HOW MANY PHOSPHORUS ATOMS FIT IN A HYDROGEN-RESIST WINDOW?

A hydrogen-terminated Si(100) surface carries a window of n adjacent bare dimers in one dimer row. Phosphine fills the window by chance. The goal is Eₙ, the mean number of phosphorus dopants in the filled window. Cover the text below each "Predict" until you have an answer.

1. The premises

(a) Dimers outside the window are hydrogen-terminated and accept no phosphine.
(b) Each phosphine occupies three consecutive bare dimers, here called a triple. It neither moves nor desorbs, and its three dimers stay blocked.
(c) Each new phosphine takes one of the triples still vacant at that moment, all with equal probability. Filling continues until no vacant triple is left.
(d) Each placed phosphine supplies one phosphorus dopant.

By (d), Eₙ is also the mean number of placed phosphines. Since each one uses three dimers, the number placed cannot exceed n/3, so Eₙ is finite.

Predict: what are E₀, E₁ and E₂?

A window with fewer than three dimers contains no triple. Hence

E₀ = E₁ = E₂ = 0.

2. The first phosphine

Let n ≥ 3. Suppose the first phosphine leaves k bare dimers on its left. It occupies three, so n − 3 − k remain on its right.

Predict: how many values can k take?

The number k runs from 0 to n − 3, which gives n − 2 positions. By (c), each has probability 1/(n − 2).

3. Two smaller windows

The occupied triple separates the left gap from the right gap, and every later vacant triple lies wholly inside one of them.

Predict: the two gaps are filled in an interleaved order. Does this change the mean number placed in the left gap?

It does not. Given that the next phosphine lands in the left gap, all vacant triples in that gap are equally likely. This is the rule for an isolated window of k dimers. Placements on the right may come between placements on the left, but they do not change which left triples are vacant. Filling stops when both gaps are full, so the left gap receives Eₖ phosphines on average. The same argument gives the right gap a mean of Eₙ₋₃₋ₖ.

Expectations add, so for a given k the mean total is

1 + Eₖ + Eₙ₋₃₋ₖ.

4. Averaging over the first position

Averaging over the n − 2 positions gives

Eₙ = [1/(n − 2)] Σ (1 + Eₖ + Eₙ₋₃₋ₖ), with k from 0 to n − 3.

Predict: how are the sums of Eₖ and Eₙ₋₃₋ₖ related?

Put j = n − 3 − k in the second sum. As k rises from 0 to n − 3, j falls from n − 3 to 0. Both sums therefore contain the same terms, and the ones add up to n − 2. The result is

Eₙ = 1 + [2/(n − 2)] Σ Eⱼ, with j from 0 to n − 3, for n ≥ 3.

5. The first values

For n = 3, 4 and 5 the sum contains only E₀, E₁ and E₂, all of which vanish. Thus

E₃ = E₄ = E₅ = 1.

Predict: what is E₆?

The sum now reaches E₃:

E₆ = 1 + (2/4)(0 + 0 + 0 + 1) = 3/2.

A direct count confirms this. For k = 0, 1, 2, 3 the gaps are (0,3), (1,2), (2,1) and (3,0). The first and last cases admit a second phosphine, while the middle two do not. The final numbers are 2, 1, 1, 2, with mean 6/4 = 3/2. One and two phosphines are thus equally likely in a six-dimer window.

6. A shorter recurrence

For n ≥ 4, multiply the result of section 4 by n − 2, and write the same relation for n − 1:

(n − 2)Eₙ = n − 2 + 2(E₀ + … + Eₙ₋₃)
(n − 3)Eₙ₋₁ = n − 3 + 2(E₀ + … + Eₙ₋₄)

Predict: what survives when the second line is subtracted from the first?

One unit and one term of the sum survive:

(n − 2)Eₙ = (n − 3)Eₙ₋₁ + 1 + 2Eₙ₋₃.

For n = 7 this reads 5E₇ = 4(3/2) + 1 + 2 = 9, so E₇ = 9/5. For n = 8 it reads 6E₈ = 5(9/5) + 1 + 2 = 12, so E₈ = 2.

The last value can be checked without the recurrence. One phosphine in an eight-dimer window leaves five bare dimers in two gaps. At least one gap then has three or more dimers, so a second phosphine must follow. A third would require nine dimers. The number is therefore 2 in every filling, in agreement with E₈ = 2.

7. All window lengths in one function

Define G(x) = Σ Eₙxⁿ, with n from 0 to infinity. Since 0 ≤ Eₙ ≤ n/3, the series converges for |x| < 1. Let H(x) = G(x)/x². The first nonzero coefficient of G is E₃, so H(0) = 0.

Multiply the relation for (n − 2)Eₙ by xⁿ⁻³ and sum over n ≥ 3. The left side becomes H′(x). On the right, Σ (n − 2)xⁿ⁻³ = 1/(1 − x)², and the partial sums of the Eⱼ generate G(x)/(1 − x). Therefore

H′ = 1/(1 − x)² + 2x²H/(1 − x).

Predict: which factor M(x) turns this into the derivative of a product?

It must satisfy M′ = −2x²M/(1 − x). The choice M = (1 − x)² exp(2x + x²) does so, because

M′/M = −2/(1 − x) + 2 + 2x = −2x²/(1 − x).

Then (MH)′ = M/(1 − x)² = exp(2x + x²). Integrating from 0, where MH = 0, gives

G(x) = x² exp(−2x − x²)/(1 − x)² · ∫₀ˣ exp(2t + t²) dt.

To read off E₆, expand the factors:

∫₀ˣ exp(2t + t²) dt = x + x² + x³ + (5/6)x⁴ + …
exp(−2x − x²) = 1 − 2x + x² + (2/3)x³ + …

Their product is x − x² + (1/2)x⁴ + …, with no x³ term. Multiplication by 1/(1 − x)² = 1 + 2x + 3x² + 4x³ + … gives x + x² + x³ + (3/2)x⁴ + …. The remaining factor x² yields

G(x) = x³ + x⁴ + x⁵ + (3/2)x⁶ + …,

which reproduces E₃ to E₆.

8. Numerical illustration: a three-dimer window for one donor

Under premises (a) to (d), a three-dimer window receives exactly one dopant. Now consider a model process with two imperfections. A window planned for three dimers opens to six with assumed probability w = 0.1, and otherwise has three. Premise (d) is replaced by a chance event: each placed phosphine becomes an incorporated donor with assumed probability p = 0.7, independently of the others and of the window length. If it fails, its three dimers remain blocked.

The mean donor number is

D = p[(1 − w)E₃ + wE₆] = p(1 + w/2).

Predict: does the accidental widening also raise the probability of exactly one donor?

A three-dimer window gives one donor with probability p. A six-dimer window holds one phosphine half the time, which gives one donor with probability p. Otherwise it holds two, and exactly one of them succeeds with probability 2p(1 − p). Hence

P₁ = (1 − w)p + w[p/2 + p(1 − p)] = p[1 + w(1/2 − p)].

With the assumed values, D = 0.735 and P₁ = 0.686. If every window had three dimers, both quantities would equal p = 0.7. Widening therefore raises the mean donor number but lowers the single-donor yield. The formula for P₁ shows why: for w > 0, the yield falls whenever p > 1/2. The loss comes with two-donor windows, whose probability is P₂ = wp²/2 = 0.0245.

At which incorporation probabilities does widening cost single-donor yield? The plot shows P₁ against p for three fixed widening probabilities, w = 0, 1/2 and 1. The curves cross at p = 1/2: below this value widening raises the yield, and above it widening lowers the yield, more strongly for larger w.

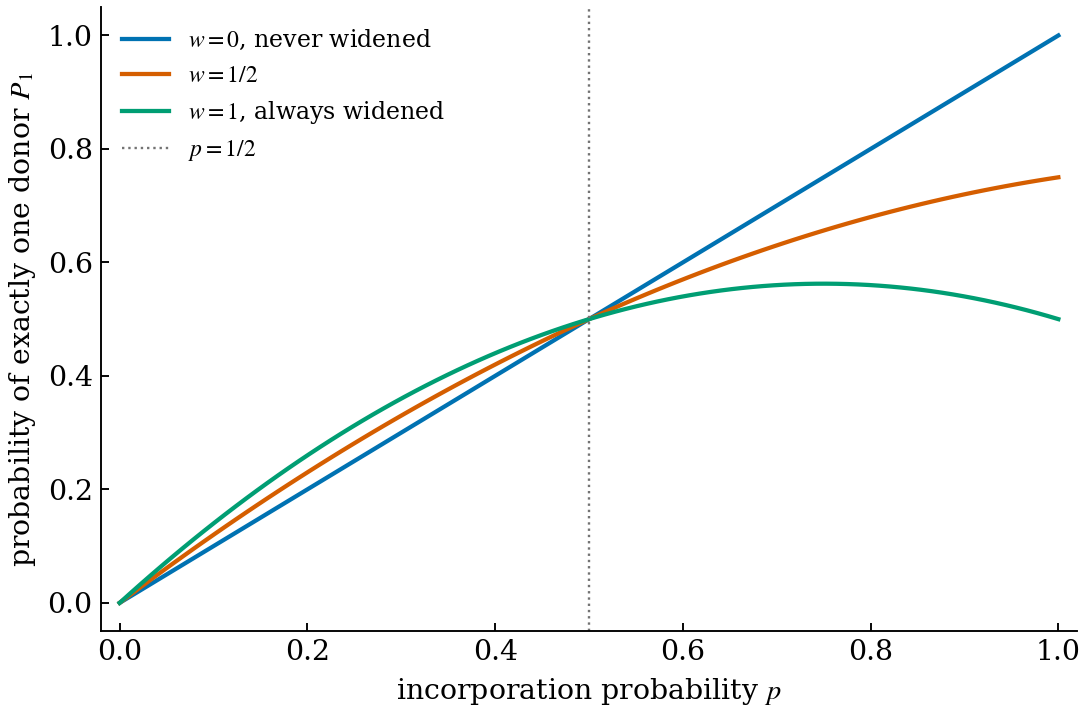

